\section*{Constant flux in the Scharfetter--Gummel formula}

\subsection*{Statement}

Positive ions of density $n(x)$ drift and diffuse along $x$ with flux
\begin{equation}
\Gamma = v\,n - D\,\frac{dn}{dx}.
\end{equation}
Node $i$ lies at $x=0$ and node $i+1$ at $x=h$. The drift velocity $v$, positive towards increasing $x$, and the diffusivity $D>0$ are constant between them. With
\begin{equation}
z=\frac{vh}{D},\qquad B(y)=\frac{y}{e^{y}-1},\qquad B(0)=1,
\end{equation}
the Scharfetter--Gummel flux is
\begin{equation}
\Gamma_{\mathrm{SG}}=\frac{D}{h}\left[B(-z)\,n_i-B(z)\,n_{i+1}\right].
\end{equation}
It equals the ion flux if $\Gamma$ is constant between the nodes. This is the assumption examined here. In steady state
\begin{equation}
\frac{d\Gamma}{dx}=S,
\end{equation}
where $S$ is the net volume production rate of the ions, ionization minus loss. Constant flux therefore means $S=0$ in the interval.

If $S$ is instead uniform and nonzero there, the flux at the midpoint $x=h/2$ is
\begin{equation}
\Gamma_{\mathrm{m}}=\Gamma_{\mathrm{SG}}+S\,h\,W(z),
\qquad
W(z)=\frac12-\frac1z+\frac{1}{e^{z}-1}=\frac12\coth\frac z2-\frac1z ,
\end{equation}
with $W(0)=0$. The correction has the limits
\begin{equation}
S\,h\,W(z)\to\frac{S\,v\,h^{2}}{12D}\quad(|z|\to0),
\qquad
S\,h\,W(z)\to\pm\frac{S\,h}{2}\quad(z\to\pm\infty).
\end{equation}

For the model discharge at 2 Torr evaluated below, the correction is 0.45\,\% of the flux at a node spacing of 0.2 mm and 8.7\,\% of the same reference flux at 1 mm.

\subsection*{Where the assumption enters}

Multiplying the flux equation by $e^{-vx/D}$ gives
\begin{equation}
-D\,\frac{d}{dx}\left(n\,e^{-vx/D}\right)=\Gamma(x)\,e^{-vx/D}.
\end{equation}
Integration from $0$ to $h$ yields
\begin{equation}
D\left(n_i-n_{i+1}e^{-z}\right)=\int_0^h\Gamma(x)\,e^{-vx/D}\,dx .
\end{equation}
The integral of the weight alone is
\begin{equation}
\int_0^h e^{-vx/D}\,dx=\frac{h\left(1-e^{-z}\right)}{z}=\frac{h}{B(-z)} .
\end{equation}
Dividing the previous equation by this one, and using $B(z)=e^{-z}B(-z)$, one finds
\begin{equation}
\Gamma_{\mathrm{SG}}=\langle\Gamma\rangle,
\qquad
\langle f\rangle=\frac{\int_0^1 f(\xi)\,e^{-z\xi}\,d\xi}{\int_0^1 e^{-z\xi}\,d\xi},
\qquad \xi=\frac xh .
\end{equation}
No property of $\Gamma(x)$ has been used so far. The Scharfetter--Gummel expression is a weighted mean of the flux over the interval, whatever the flux profile. Constancy enters in the last step, where $\langle\Gamma\rangle$ is replaced by the flux itself.

The two limits of the formula follow from $B(\pm z)=1\mp z/2+z^2/12+\dots$ and from the behaviour of $B$ at large argument. To first order in $z$,
\begin{equation}
\Gamma_{\mathrm{SG}}\simeq v\,\frac{n_i+n_{i+1}}{2}-D\,\frac{n_{i+1}-n_i}{h},
\end{equation}
which is central differencing. For $z\to+\infty$ the ratio $\Gamma_{\mathrm{SG}}/v$ tends to $n_i$, and for $z\to-\infty$ it tends to $n_{i+1}$, which is upwinding.

\subsection*{Proof of the correction}

For uniform $S$ the flux is linear in position,
\begin{equation}
\Gamma=\Gamma_{\mathrm{m}}+S\,h\left(\xi-\frac12\right).
\end{equation}
Its weighted mean needs one average,
\begin{equation}
\langle\xi\rangle=\frac1z-\frac1{e^{z}-1}=\frac12-W(z).
\end{equation}
Hence $\Gamma_{\mathrm{SG}}=\Gamma_{\mathrm{m}}-S\,h\,W(z)$, which is the stated result. Since $0<\langle\xi\rangle<1$, the function obeys $|W|<1/2$, and the correction is smaller in magnitude than $|S|h/2$ for $S\neq0$.

Replacing the weighted mean $\langle\Gamma\rangle$ by the midpoint flux leaves out the correction $S\,h\,W(z)$, whose factor $W(z)$ is plotted for uniform $S$ and $z>0$ together with its two limits. The curve follows $z/12$ at small $z$ and levels off towards $1/2$ at large $z$. The limits cross at $z=6$, and around this point $W$ lies visibly below both.

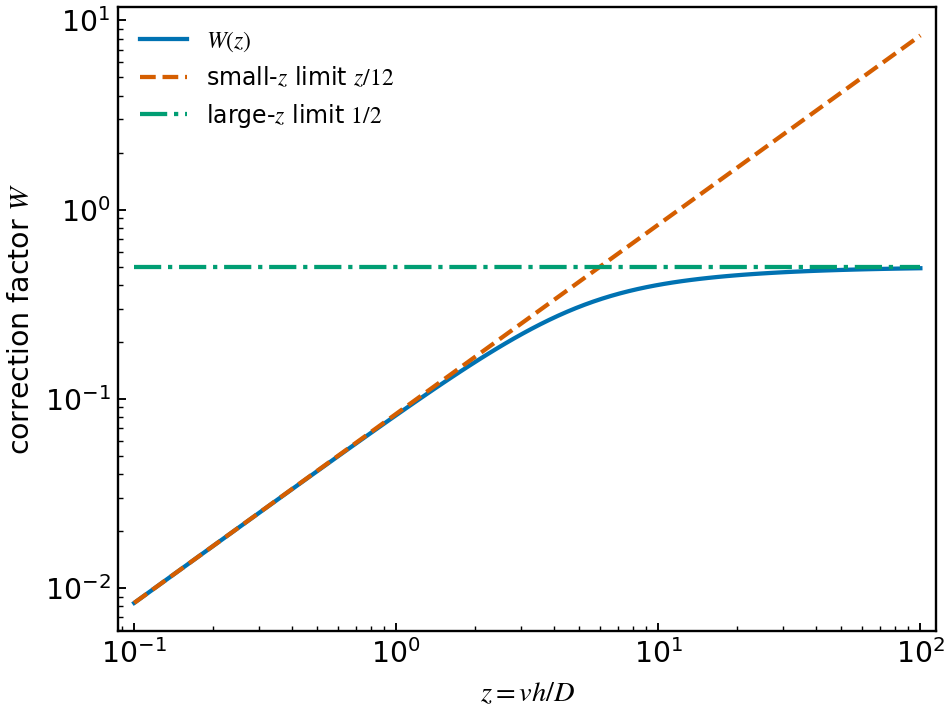

The sign has a direct meaning. For $z>0$ the weight favours the upstream node $i$. With $S>0$ the flux there is lower than at the midpoint, so $\Gamma_{\mathrm{SG}}$ is too low. As $z\to+\infty$ it becomes the flux at node $i$, which lies $Sh/2$ below $\Gamma_{\mathrm{m}}$.

If $S$ varies linearly with slope $S'$, and $S$ now denotes its midpoint value, the flux gains the term $S'h^2(\xi-1/2)^2/2$. For $|z|\to0$ the mean of $(\xi-1/2)^2$ is $1/12$, so that
\begin{equation}
\Gamma_{\mathrm{m}}\simeq\Gamma_{\mathrm{SG}}+\frac{S\,v\,h^2}{12D}-\frac{S'h^2}{24}.
\end{equation}
Both terms are of second order in $h$. Keeping the first alone requires $|S'|D\ll2|S\,v|$.

\subsection*{Effect on the ion balance}

Let two intervals of equal length $h$ meet at a node, with the same uniform $S$ and with parameters $z_{\mathrm L}$ and $z_{\mathrm R}$. The midpoint fluxes differ by $Sh$, and therefore
\begin{equation}
\Gamma_{\mathrm{SG,R}}-\Gamma_{\mathrm{SG,L}}
=S\,h\left[1-W(z_{\mathrm R})+W(z_{\mathrm L})\right].
\end{equation}
For $z_{\mathrm L}=z_{\mathrm R}$ the corrections cancel from the balance at that node, while each midpoint flux still differs from its Scharfetter--Gummel value by $S\,h\,W(z_{\mathrm L})$. Where $z$ changes from one interval to the next, a scheme that sets the difference of the uncorrected fluxes equal to $Sh$ uses a source that is wrong by the fraction $W(z_{\mathrm R})-W(z_{\mathrm L})$.

\subsection*{Size in a model discharge}

The model has one species of singly charged positive ion at 2 Torr, with $v=\mu E$ and the Einstein relation $D=\mu k_{\mathrm B}T/e$. The following parameters are assumed:
\begin{itemize}
\item ion temperature $T$: 500 K;
\item mobility $\mu$: 1 m$^2$\,V$^{-1}$\,s$^{-1}$ at 1 Torr, inversely proportional to pressure at fixed temperature;
\item field $E$ directed towards node $i+1$: 2 V/cm;
\item density ratio $r=n_{i+1}/n_i$: 0.98;
\item net production frequency $\nu=S/n_i$: 30000 s$^{-1}$;
\item node spacing $h$: 0.2 mm.
\end{itemize}
The mobility at the working pressure is 0.500 m$^2$\,V$^{-1}$\,s$^{-1}$. The Einstein relation gives
\begin{equation}
z=\frac{eEh}{k_{\mathrm B}T},
\end{equation}
which is 0.928 here. The correction relative to the uncorrected flux is
\begin{equation}
\varepsilon=\frac{S\,h\,W(z)}{\Gamma_{\mathrm{SG}}}
=\frac{\nu\,h^2\,W(z)}{D\left[B(-z)-r\,B(z)\right]} .
\end{equation}
Per unit density $n_i$, the uncorrected flux is 101 m/s and the correction is 0.458 m/s.

The table repeats the calculation for two wider assumed spacings. It keeps $E$, $T$ and $S$ and refers each correction to the uncorrected flux of the first interval.

\begin{center}
\begin{tabular}{cccc}
$h$ (mm) & $z$ & $W(z)$ & correction / reference flux (\%)\\
\hline
0.2 & 0.928 & 0.0763 & 0.45\\
0.5 & 2.32 & 0.178 & 2.6\\
1 & 4.64 & 0.294 & 8.7
\end{tabular}
\end{center}

The correction is below one hundredth of the reference flux at the smallest spacing and above one twentieth at the largest. From the first row to the last, $h$ grows by a factor of 5.0 and the correction by a factor of 19, because $W$ increases as well.

Pressure acts through $D$. With $E$, $T$, $h$, $r$, $\nu$ and $n_i$ fixed, $z$ and $S\,h\,W$ do not change, while $\Gamma_{\mathrm{SG}}$ is proportional to $1/p$. The relative correction $\varepsilon$ is then proportional to $p$.